# Fixing or floating the corner radius of Si lines

## Question

A model grating of Si lines has assumed pitch $p$ = 100 nm, width $w$ = 35 nm and height $h$ = 60 nm. The two top corners of each line are quarter circles of assumed radius $r$ = 4 nm. Small-angle X-ray scattering records the orders $n=1,\dots,M$, with $M=8$, at $q_n=2\pi n/p$ and zero vertical momentum transfer. In the first Born approximation the mean counts are $N_n=KA_n^2$, where $A_n\neq0$ is the Fourier transform of the cross-section. The known factor $K$, proportional to exposure, is assumed to be 0.5 nm⁻⁴. Counts are independent and Poisson distributed.

Width and height are fitted by least squares, linearised about the true values, with weights $1/N_n$ held at their true values. The radius is either floated or fixed at $r+b$, with an assumed error $b$ = 0.2 nm.

Which choice gives the lower mean squared error (MSE)? Predict, then calculate, the response to each separate change:

- (a) The exposure is quadrupled.
- (b) The error $b$ becomes $-2b$.
- (c) The true radius is 3 nm, with $b$ unchanged.
- (d) The number of orders is doubled.

## Solution

### 1. The criterion

Dividing each count deviation by $\sqrt K A_n$ gives a noise vector $\varepsilon$ of zero mean and unit covariance. The fit minimises $|\varepsilon-J\,\delta\theta-k\,\delta r|^2$, where $\delta\theta$ and $\delta r$ are the errors in $\theta=(w,h)$ and $r$, and

$$J_{ni}=2\sqrt K\,\frac{\partial A_n}{\partial\theta_i},\qquad k_n=2\sqrt K\,\frac{\partial A_n}{\partial r}.$$

For three linearly independent columns, define

$$C=(J^TJ)^{-1},\qquad g=CJ^Tk,\qquad k_\perp=k-Jg,\qquad \sigma_r=1/|k_\perp|.$$

The residual becomes $\varepsilon-J(\delta\theta+g\,\delta r)-k_\perp\delta r$. Since $J^Tk_\perp=0$, both fits give

$$\delta\theta=CJ^T\varepsilon-g\,\delta r.$$

Floating gives $\delta r=\sigma_r^2k_\perp^T\varepsilon$, which has variance $\sigma_r^2$ and is uncorrelated with $J^T\varepsilon$. Fixing gives $\delta r=b$, hence a bias $-gb$. The MSEs are

$$E_i^{\rm float}=C_{ii}+g_i^2\sigma_r^2,\qquad E_i^{\rm fix}=C_{ii}+g_i^2b^2.$$

In the floated fit, $\theta_i$ and $r$ have covariance $-g_i\sigma_r^2$ and squared correlation $\rho_i^2=g_i^2\sigma_r^2/E_i^{\rm float}$. Therefore

$$R_i\equiv\frac{E_i^{\rm fix}}{E_i^{\rm float}}=1+\rho_i^2\left(\frac{b^2}{\sigma_r^2}-1\right).\tag{1}$$

**Fixing lowers the MSE of every parameter correlated with $r$ if and only if $|b|<\sigma_r$.**

### 2. The reference case

A point on the corner, at $x=w/2-r+r\sin\varphi$, lies $r(1-\cos\varphi)$ below the top. With $\psi=qx$ and $m=(1-\cos\varphi)\cos\varphi$, subtracting both corners from the rectangle gives

$$A=\frac{2h}{q}\sin\frac{qw}{2}-2r^2\int_0^{\pi/2}m\cos\psi\,d\varphi.$$

Differentiation, with one integration by parts for $r$, yields

$$\partial_wA=h\cos\frac{qw}{2}+qr^2\int_0^{\pi/2}m\sin\psi\,d\varphi,\qquad \partial_hA=\frac2q\sin\frac{qw}{2},$$

$$\partial_rA=-2r\int_0^{\pi/2}(\sin\varphi+\cos\varphi-1)\cos\psi\,d\varphi.$$

Numerical integration gives $\sigma_r$ = 0.297 nm, $g_w$ = −0.0468, $\rho_w^2$ = 0.834 and $\rho_h^2$ = 0.210. Since $b<\sigma_r$, fixing wins. Since $g_w<0$, a radius fixed too large makes the fitted line too wide.

### 3. Predictions

**(a)** Both $J$ and $k$ double, so $\sigma_r$ halves while $g$ and $\rho_i$ stay the same. Break-even occurs at an exposure factor $\sigma_r^2/b^2$ = 2.21. Four exceeds this, so floating wins, and (1) predicts $R_w$ = 1.68.

**(b)** The bias reverses and doubles, while $\sigma_r$ and $\rho_i$ stay the same. The ratio $b^2/\sigma_r^2$ quadruples as in (a), so floating wins with the same $R_i$.

**(c)** For small $qr$,

$$\partial_rA=-(4-\pi)\,r\cos\frac{qw}{2}-\left(5-\frac{3\pi}{2}\right)qr^2\sin\frac{qw}{2}+O(r^3).\tag{2}$$

The first term is parallel to the leading term of $\partial_wA$, so a change of width absorbs it. As $r\to0$, therefore, $g_w\simeq-(4-\pi)r/h$ and $\sigma_r\propto r^{-2}$. This limit predicts that $\sigma_r$ rises by a factor 1.78. The squared width bias falls as $r^2$, while the variance added by floating, $g_w^2\sigma_r^2$, grows as $r^{-2}$. The advantage of fixing should increase.

**(d)** By construction, $\sigma_r^{-2}=\min_u|k-Ju|^2$. New orders add non-negative terms to this sum, so $\sigma_r$ cannot rise. To estimate the size, take the second term of (2) as the unabsorbed part and replace $\sin^2(q_nw/2)$ by $1/2$. Then $\sigma_r^{-2}\propto\sum n^2\sim M^3/3$, so $\sigma_r$ falls by roughly $2^{3/2}$. This gives $|b|/\sigma_r\approx$ 1.9, and floating should win.

### 4. Calculation

The table uses the full derivatives of section 2. Lengths are in nm.

| Case | $\sigma_r$ | $\lvert b\rvert/\sigma_r$ | Width bias | $\sqrt{E_w^{\rm fix}}$ | $\sqrt{E_w^{\rm float}}$ | $R_w$ | $R_h$ | Better choice |
|---|---|---|---|---|---|---|---|---|
| Reference | 0.297 | 0.673 | 0.00936 | 0.0112 | 0.0152 | 0.543 | 0.885 | fix |
| (a) | 0.149 | 1.35 | 0.00936 | 0.00986 | 0.00762 | 1.68 | 1.17 | float |
| (b) | 0.297 | 1.35 | −0.0187 | 0.0197 | 0.0152 | 1.68 | 1.17 | float |
| (c) | 0.503 | 0.398 | 0.00754 | 0.00975 | 0.0199 | 0.239 | 0.832 | fix |
| (d) | 0.141 | 1.42 | 0.00742 | 0.00862 | 0.00683 | 1.59 | 1.14 | float |

All four predicted directions hold. In (c), $\sigma_r$ rises by a factor 1.69; in (d), it falls by a factor 2.10. Both factors are below the estimates, which assumed small $qr$, whereas $q_Mr$ reaches 1.51 and 4.02 respectively.

The error $b$ of the fixed radius is varied in the plot, which shows $R_w$ from (1) for the reference case ($r$ = 4 nm, $M=8$, $K$ = 0.5 nm⁻⁴) and for the changes (a), (c) and (d). Each curve crosses 1 at its own $b=\pm\sigma_r$, so the window in which fixing wins, $|b|$ < 0.297 nm in the reference case, widens for the smaller radius and shrinks to about half with more exposure or more orders. The assumed error of 0.2 nm lies outside these two narrowed windows, and case (b), at −0.4 nm, lies outside the reference window.

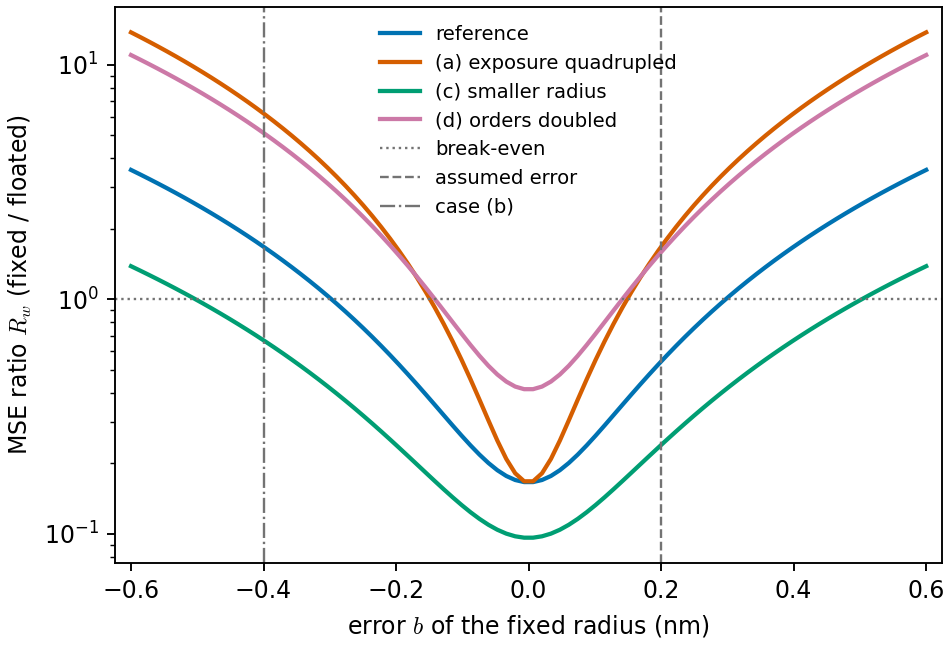

In every case $R_w$ and $R_h$ lie on the same side of 1, as (1) requires. In (a) both width errors fall although the ranking reverses: as the exposure grows without bound, the floated error tends to zero, while the error with the radius fixed tends to the bias of 0.00936 nm.